# Via profile and optimum fluence in Gaussian laser drilling: a one-cell model

A pulsed Gaussian beam drills a blind via into an epoxy build-up film. If each pulse removes a depth that grows with the logarithm of the local fluence, the via is a paraboloid, and the volume removed per unit of pulse energy is greatest when the peak fluence is $e^2$ times the ablation threshold. A model with a single cell gives this volume without error at every peak fluence above threshold, and so gives the same optimum.

## Premises and conventions

The laser wavelength is 355 nm. The film is a model epoxy film described by two parameters at this wavelength: an absorption coefficient $A$, defined with the natural exponential, and a threshold fluence $F_t$. The following premises hold throughout.

1. Fluence is energy per unit area on a plane perpendicular to the beam axis. Depth $z$ is measured along that axis, positive into the film.
2. The beam has the fluence
$$F(r)=F_0\,e^{-2r^2/w^2},$$
where $F_0$ is the peak value and $w$ is the radius at which the fluence has fallen to $e^{-2}$ of the peak.
3. Within one pulse the fluence falls with depth as $F(r)e^{-Az}$, with $z$ counted from the surface that the pulse meets. Material is removed where this value exceeds $F_t$.
4. All $N$ pulses are identical and coaxial. Each meets the surface with the same $F(r)$, whatever the depth and slope left by earlier pulses, and $A$ and $F_t$ stay constant.
5. The via ends inside the film: its centre depth is smaller than the film thickness.

Premise 3 fixes the depth $d$ removed by one pulse. Removal stops where $F e^{-Ad}=F_t$, so

$$d=\frac1A\ln\frac{F}{F_t}\quad (F>F_t),\qquad d=0\quad (F\le F_t).$$

## The profile needs two basis functions

Write $L=\ln(F_0/F_t)$ and take $F_0>F_t$, so that $L>0$. Insert the Gaussian into the depth law and add $N$ equal contributions:

$$z(r)=\frac NA\left[L-\frac{2r^2}{w^2}\right]\quad\text{for } r\le r_e,\qquad r_e=w\sqrt{L/2}.$$

Outside the edge radius $r_e$ the fluence is below threshold and the depth is zero. With the centre depth $z_0=NL/A$ the profile becomes

$$z(r)=z_0\left(1-\frac{r^2}{r_e^2}\right).$$

Inside the edge, the whole shape is a combination of two functions, $1$ and $r^2$. Two numbers, $z_0$ and $r_e$, therefore describe the via completely. The number of pulses enters $z_0$ and leaves $r_e$ unchanged: more pulses deepen this via without widening its mouth.

The steepness of the wall at the top edge follows by differentiation:

$$\left|\frac{dz}{dr}\right|_{r_e}=\frac{4N r_e}{A w^2}=\frac{2z_0}{r_e}.$$

The angle between wall and film surface at the edge is thus $\arctan(2z_0/r_e)$.

## The one-cell model

Use the area $s=\pi r^2$ enclosed by a circle as the coordinate in place of $r$. The depth is then a straight line in $s$. It falls from $z_0$ at $s=0$ to zero at $s=a$, where

$$a=\pi r_e^2=\frac{\pi w^2L}{2}$$

is the area of the via mouth.

Now replace the via by one cylindrical cell of area $a$. Give the cell a uniform fluence $F_m$, equal to the beam's fluence on the circle that halves the mouth area. That circle has $r^2=r_e^2/2=w^2L/4$, hence

$$F_m=F_0e^{-L/2}=\sqrt{F_0F_t}.$$

The cell fluence is the geometric mean of the peak fluence and the threshold. The depth law gives the cell depth

$$d_m=\frac NA\ln\frac{F_m}{F_t}=\frac{NL}{2A}=\frac{z_0}{2},$$

and the cell volume is

$$V=a\,d_m=\frac{\pi w^2L}{2}\cdot\frac{NL}{2A}=\frac{\pi N w^2L^2}{4A}.$$

One factor $L$ comes from the area and the other from the depth.

The energy has to be that of the whole pulse, including the part that lands outside the mouth:

$$E=\int_0^\infty F(r)\,2\pi r\,dr=\frac{\pi w^2F_0}{2}.$$

Define the drilling efficiency $\eta$ as the volume removed divided by the total energy of the $N$ pulses:

$$\eta=\frac{V}{NE}=\frac{L^2}{2AF_0}.$$

The volume per unit of pulse energy, $V/E$, is $N\eta$. For a fixed number of pulses it has its maximum at the same $F_0$.

## The optimum in closed form

Put $x=F_0/F_t$. Then

$$\eta=\frac{1}{2AF_t}\,\frac{(\ln x)^2}{x},\qquad \frac{d}{dx}\frac{(\ln x)^2}{x}=\frac{\ln x\,(2-\ln x)}{x^2}.$$

For $1<x<e^2$ the derivative is positive, and for $x>e^2$ it is negative. The efficiency therefore has one maximum above threshold:

$$F_0=e^2F_t,\qquad \eta_{\max}=\frac{2}{e^2AF_t}.$$

At this point $L=2$, and the other quantities take simple forms:

- the edge radius is $r_e=w$, so the mouth of the via coincides with the $1/e^2$ circle of the beam;
- the centre depth is $z_0=2N/A$;
- the cell fluence is $F_m=eF_t$, and the cell depth is $N/A$;
- the volume is $V=\pi w^2N/A$.

## Comparison with the general statement

The general volume is the integral over the continuous profile:

$$V=\int_0^{r_e}\frac NA\left[L-\frac{2r^2}{w^2}\right]2\pi r\,dr
=\frac{\pi N}{A}\left[L r_e^2-\frac{r_e^4}{w^2}\right]
=\frac{\pi Nw^2L^2}{4A}.$$

This equals the one-cell volume for every $L>0$. The reason is the straight line in $s$: the mean of a linear function over an interval is its value at the midpoint. The cell samples the depth at $s=a/2$, which is that midpoint.

A finer division changes nothing. Cut the mouth into $n$ rings of equal area $a/n$, and give ring $j$ the depth at its own mid-area circle, $s_j=(2j-1)a/(2n)$. The sum is

$$V_n=\frac an\sum_{j=1}^{n}z_0\left(1-\frac{2j-1}{2n}\right)=\frac{a z_0}{n}\left(n-\frac n2\right)=\frac{az_0}{2}.$$

It is independent of $n$, so one cell already carries the full result.

The cell reproduces the volume but does not reproduce the energy inside the mouth. The true average fluence there is

$$\bar F=\frac{F_0-F_t}{L}=\sqrt{F_0F_t}\;\frac{\sinh(L/2)}{L/2},$$

which exceeds $F_m$ because $\sinh y>y$ for $y>0$. 

## Numbers for a model film

Take the assumed values $A=$ 2 µm⁻¹ and $F_t=$ 0.1 J/cm² for the model film. The film thickness is 40 µm, the beam radius is $w=$ 20 µm, and $N=$ 20 pulses are fired.

The optimum peak fluence is 0.739 J/cm², which corresponds to a pulse energy of 4.64 µJ. The via then has an edge radius of 20 µm and a centre depth of 20 µm. Its wall meets the film surface at 63.4 degrees.

In the one-cell model the same via is a cylinder with a mouth area of 1260 µm² and a depth of 10 µm, drilled by a uniform fluence of 0.272 J/cm².

The table compares the cell volume with a numerical integration of the continuous profile. Each row has its own peak fluence; $w$ and $N$ stay fixed.

| $F_0/F_t$ | $r_e$ (µm) | $z_0$ (µm) | $V$, one cell (µm³) | $V$, integral (µm³) | $\eta$ (µm³/µJ) |
|---|---|---|---|---|---|
| 2 | 11.8 | 6.93 | 1510 | 1510 | 60.1 |
| 4 | 16.7 | 13.9 | 6040 | 6040 | 120 |
| $e^2=$ 7.39 | 20 | 20 | 1.26 × 10⁴ | 1.26 × 10⁴ | 135 |
| 15 | 23.3 | 27.1 | 2.30 × 10⁴ | 2.30 × 10⁴ | 122 |
| 30 | 26.1 | 34.0 | 3.63 × 10⁴ | 3.63 × 10⁴ | 96.4 |

The two volume columns agree in every row. The volume keeps growing with peak fluence, while the efficiency rises to the $e^2$ row and then falls. All centre depths in the table are smaller than the film thickness, as premise 5 requires.

## Why the factor is $e^2$ and not $e$

Consider a second one-cell system: a flat beam of fixed area $a_f$ and uniform fluence $F$. Its volume is $V_f=Na_f\ln(F/F_t)/A$ and its pulse energy is $a_fF$, so

$$\eta_f=\frac{\ln(F/F_t)}{AF}.$$

The derivative of $\ln x/x$ is $(1-\ln x)/x^2$. The maximum lies at $F=eF_t$, with the value $1/(eAF_t)$.

The flat beam gains depth when its fluence rises, but it gains no area. The Gaussian beam gains both, and each gain is proportional to $L$. The second factor $L$ moves the maximum from $L=1$ to $L=2$.

The two systems are linked by the cell fluence. Split the Gaussian efficiency into two factors:

$$\eta=\frac{aF_m}{E}\cdot\frac{\ln(F_m/F_t)}{AF_m}
=\left(Le^{-L/2}\right)\cdot\left(\frac{L}{2}\,\frac{e^{-L/2}}{AF_t}\right).$$

The first factor is the energy $aF_m$ assigned to the cell, relative to the pulse energy. The second is the efficiency of a flat beam at fluence $F_m$. Both are proportional to $Le^{-L/2}$, which has its maximum at $L=2$. At the Gaussian optimum the cell thus works at the flat-beam optimum, $F_m=eF_t$.

The first factor equals $2/e$ there, so the best Gaussian efficiency is $2/e=$ 0.736 times the best flat-beam efficiency for the same $A$ and $F_t$.

The drilling efficiency of both beams is plotted against the fluence in units of $F_t$, taking the peak value for the Gaussian beam and the uniform value for the flat one, with $A=$ 2 µm⁻¹ and $F_t=$ 0.1 J/cm² held fixed. The flat beam has its higher and narrower maximum at $e$, the Gaussian beam its lower and broader one at $e^2$. The curves cross exactly at the Gaussian maximum.

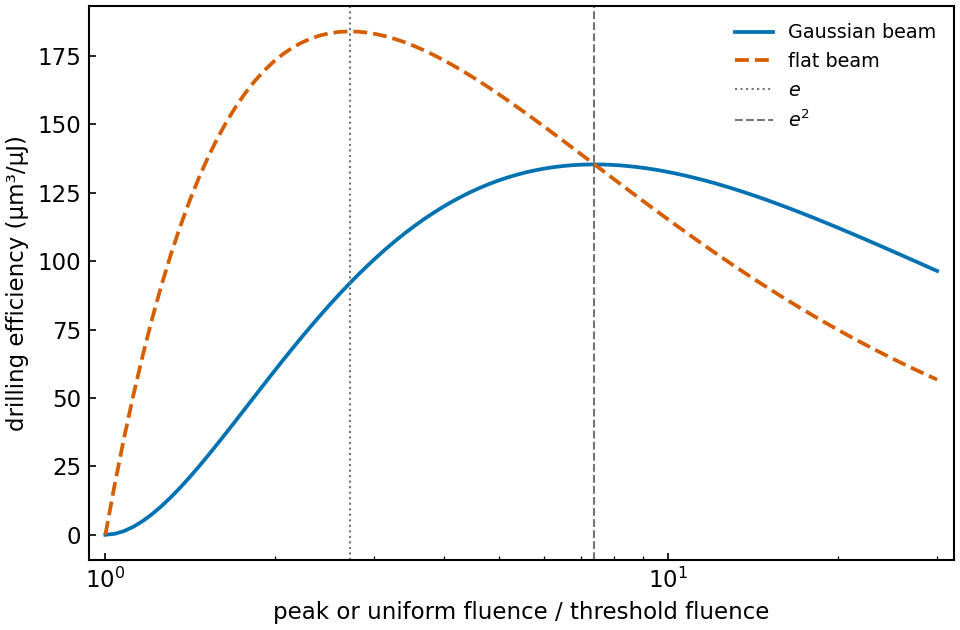

## Tolerance of the fluence setting

Let the peak fluence miss the optimum by a factor $e^\delta$, so that $L=2+\delta$ with $\delta>-2$. The efficiency relative to its maximum is

$$\rho(\delta)=\frac{\eta}{\eta_{\max}}=\left(1+\frac\delta2\right)^2e^{-\delta}.$$

Expanding to second order gives $\rho\approx1-\delta^2/4$. There is no linear term, as expected at a maximum.

For larger errors the two directions differ. For $0<\delta<2$,

$$\ln\frac{\rho(\delta)}{\rho(-\delta)}=4\,\mathrm{artanh}\frac\delta2-2\delta>0,$$

because $\mathrm{artanh}\,y>y$ for $0<y<1$. Too high a fluence costs less efficiency than a fluence too low by the same factor. With twice the optimum fluence the relative efficiency is 0.907; with half the optimum fluence it is 0.854.

## Procedure

1. Obtain $A$ and $F_t$ for the film at the laser wavelength and pulse length in use.
2. For a required mouth radius $r_e$ at best efficiency, set $w=r_e$.
3. Set the pulse energy to $E=\pi w^2e^2F_t/2$.
4. For a required centre depth $z_0$ inside the film, choose $N=Az_0/2$, rounded up to a whole number. Check that the resulting depth $2N/A$ is still smaller than the film thickness.

## Problems

**1. Fixed pulse energy.** The laser delivers 10 µJ per pulse, and the focus can be changed. Which $w$ gives the greatest volume per pulse in the model film?

*Solution.* The efficiency $L^2/(2AF_0)$ depends on $w$ through $F_0$ alone. Its maximum is again at $F_0=e^2F_t$. From $E=\pi w^2F_0/2$,

$$w=\sqrt{\frac{2E}{\pi e^2F_t}},$$

which is 29.4 µm.

**2. Least energy for a given centre depth.** At fixed $w$, which peak fluence reaches a given $z_0$ with the least total energy, if $N$ is treated as continuous? How efficient is this setting in terms of volume?

*Solution.* The required number of pulses is $N=Az_0/L$, so the total energy is

$$NE=\frac{\pi w^2Az_0}{2}\,\frac{F_0}{L}.$$

Minimising $F_0/L$ is the same as maximising $\ln x/x$, which gives $F_0=eF_t$. This is the flat-beam optimum, since centre depth contains one factor $L$. The volume efficiency follows from $\delta=-1$: it is $\rho(-1)=e/4=$ 0.680 of the maximum. The target therefore has to be named before the fluence is chosen: $e$ for centre depth, $e^2$ for volume.

**3. Opening at a stop layer.** The model film lies on a pad that is not ablated and does not alter the fluence in the film. At $F_0=e^2F_t$, how many pulses make the bottom radius at least 0.8 of the top radius?

*Solution.* The bottom radius $r_b$ is where the profile reaches the film thickness $h$. From $h=z_0(1-r_b^2/r_e^2)$ and $z_0=2N/A$,

$$N=\frac{Ah}{2\,(1-r_b^2/r_e^2)}.$$

For the film above this gives 112 pulses after rounding up. The pad cuts off the paraboloid here, so premise 5 does not hold. The volume formula and the optimum derived from it do not apply to this drilled-through via; the profile within the film still does.